SPONTANEOUS DECAY OF LA PHONONS: THE ω⁵ LAW, ITS LIMITS AND SCALING

1. Premises
- Isotropic elastic continuum of density ρ. Longitudinal (L) branch ω = v_L q, two transverse (T) branches ω = v_T k, with d = v_L/v_T.
- Positive bulk modulus K and shear modulus μ give d² = 4/3 + K/μ > 4/3. L → T + T therefore conserves energy and wavevector.
- Scalar coupling model: the T branches are two scalar fields φ_s. Ω multiplies each Fourier component of φ_s by v_T k. With Δ the dilatation of the L wave,
  H₃ = −γρ ∫ Δ Σ_s (Ωφ_s)² d³r.
  A uniform Δ then shifts T frequencies by δω/ω = −γΔ to first order, so γ is a Grüneisen parameter.
- Golden rule, requiring 1/τ ≪ ω. 1/τ is the decay rate of the phonon number. This channel alone is counted.
- Photoexcited LA phonons are dilute: T modes keep their thermal occupation.

2. Dimensional analysis
Three phonon amplitudes give |M|² ∝ ħ³. The golden rule divides by ħ², so 1/τ ∝ ħγ². Matching kg, m and s in ħ ρ^a v^b ω^c gives a = −1, b = −5, c = 5:
  1/τ = A ω⁵,  A = [ħγ²/(ρ v_L⁵)] F(d).
Dimensions leave F(d) open.

3. The function F(d)
In volume V, for daughters ω₁ and ω₂ in the same branch,
  |M|² = γ²ħ³ ω ω₁ω₂/(2ρV v_L²).
Two-phonon density of states per ordered polarization pair: use k₁ + k₂ = dq and u = k₁ − k₂, with |u| ≤ q. Then k₁k₂ = (d²q² − u²)/4 and
  D = [1/(8π² q v_T)] ∫ k₁k₂ du = q²(3d² − 1)/(48π² v_T).
The rate needs the same integral weighted with ω₁ω₂:
  J = v_T q⁴ d⁴ P/(64π²),  P = 1 − 2/(3d²) + 1/(5d⁴).
Two branches, times ½ for double-counted pairs, give 1/τ = πħγ²ωJ/(ρv_L²). Hence
  F(d) = d³P/(64π).
Power count: D supplies ω², |M|² supplies ω³.

4. Limits in d
- Large d: F → (d³/64π)(1 − 2/(3d²)), so A → ħγ²/(64πρ v_L² v_T³). 
- d = 1 + ε, a formal limit outside K > 0: F → (1 + 4ε)/(120π).
- The two leading terms meet at d = (8/15)^(1/3) < 1, outside the allowed range. The allowed range contains no such crossover.

5. Limits in temperature
Decay minus recombination multiplies the integrand by 1 + n₁ + n₂. Let y = ħω/(k_B T) and r = τ(0)/τ(T).
- Cold, y(1 − 1/d) ≫ 1 and y/d ≫ 1: the softest daughter has ω₁ = ω(1 − 1/d)/2. The endpoint of the integral gives
  r ≈ 1 + (2/y) [d(1 − 1/d²)²/P] exp[−y(1 − 1/d)/2].
- Hot, y ≪ 1: 1 + n₁ + n₂ ≈ k_B Tω/(ħω₁ω₂) + y/12. The first term cancels the weight ω₁ω₂ and leaves D:
  r ≈ T/T* + y/12,
  k_B T* = C ħω,  C = P/[4(1 − 1/(3d²))].
  The leading rate is ∝ Tω⁴.
- Crossover of the leading terms: T = T*. C rises from 1/5 at d = 1 to 1/4 at d → ∞.

6. Limits in path length and coupling
The mean free path is Λ = v_Lτ. The fraction surviving a straight path ℓ at T = 0 is
  S = exp[−(ω/ω_ℓ)⁵],  ω_ℓ = [v_L/(Aℓ)]^(1/5).
- ω ≪ ω_ℓ: the decayed fraction is (ω/ω_ℓ)⁵ − ½(ω/ω_ℓ)¹⁰.
- ω ≫ ω_ℓ: S is exponentially small.
- Crossover: ω_ℓ ∝ ℓ^(−1/5) γ^(−2/5).
The extrapolated law reaches 1/τ = ω at ω_c = A^(−1/4) ∝ γ^(−1/2).

7. Numbers for photoexcited LA phonons in a Ge model
Compiled values (Råsander 2015): C11 = 129 GPa, C12 = 48 GPa, C44 = 67 GPa, Debye temperature 373 K. Assumed: ρ = 5300 kg/m³ and γ = 1. Isotropic Voigt averages:
  K = (C11 + 2C12)/3,  μ = (C11 − C12 + 3C44)/5,
  v_L = √[(K + 4μ/3)/ρ],  v_T = √(μ/ρ).
Results: v_L = 5320 m/s, v_T = 3260 m/s, d = 1.63, F = 0.0168, A = 7.82 × 10⁻⁵⁹ s⁴.

T = 0, path ℓ = 10 mm:
ν = ω/2π (THz) | τ (ns) | Λ (mm) | S
0.5 | 4.18 × 10⁴ | 222 | 0.956
1 | 1310 | 6.95 | 0.237
2 | 40.8 | 0.217 | 9.91 × 10⁻²¹

- Doubling ν shortens τ and Λ by 2⁵.
- Path crossover: ω_ℓ/2π = 0.930 THz.
- Thermal crossover at 1 THz: T* = 10.7 K. At 2 K the full thermal integral gives r − 1 = 8.66 × 10⁻⁴.
- With ω_D = k_BΘ_D/ħ, where Θ_D is the Debye temperature, ω_c/ω_D = 6.89. The extrapolated law therefore meets 1/τ = ω above the Debye frequency.
- At fixed elastic constants A ∝ γ²ρ^(3/2), which carries any change of the two assumed inputs into τ.

The decay rate leaves its zero-temperature value smoothly and approaches the linear law T/T* at high temperature, staying above both leading terms, which cross at T*. Plotted is r = τ(0)/τ(T) from the full thermal integral against temperature, with ν = 1 THz and d = 1.63 of the Ge model held fixed.

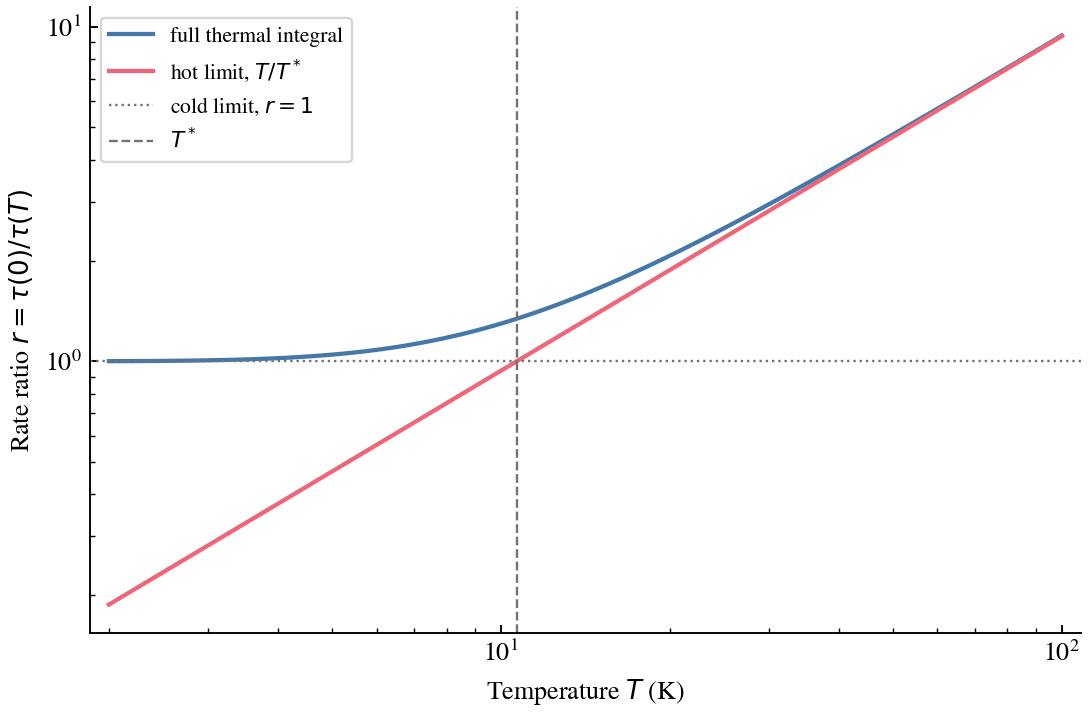

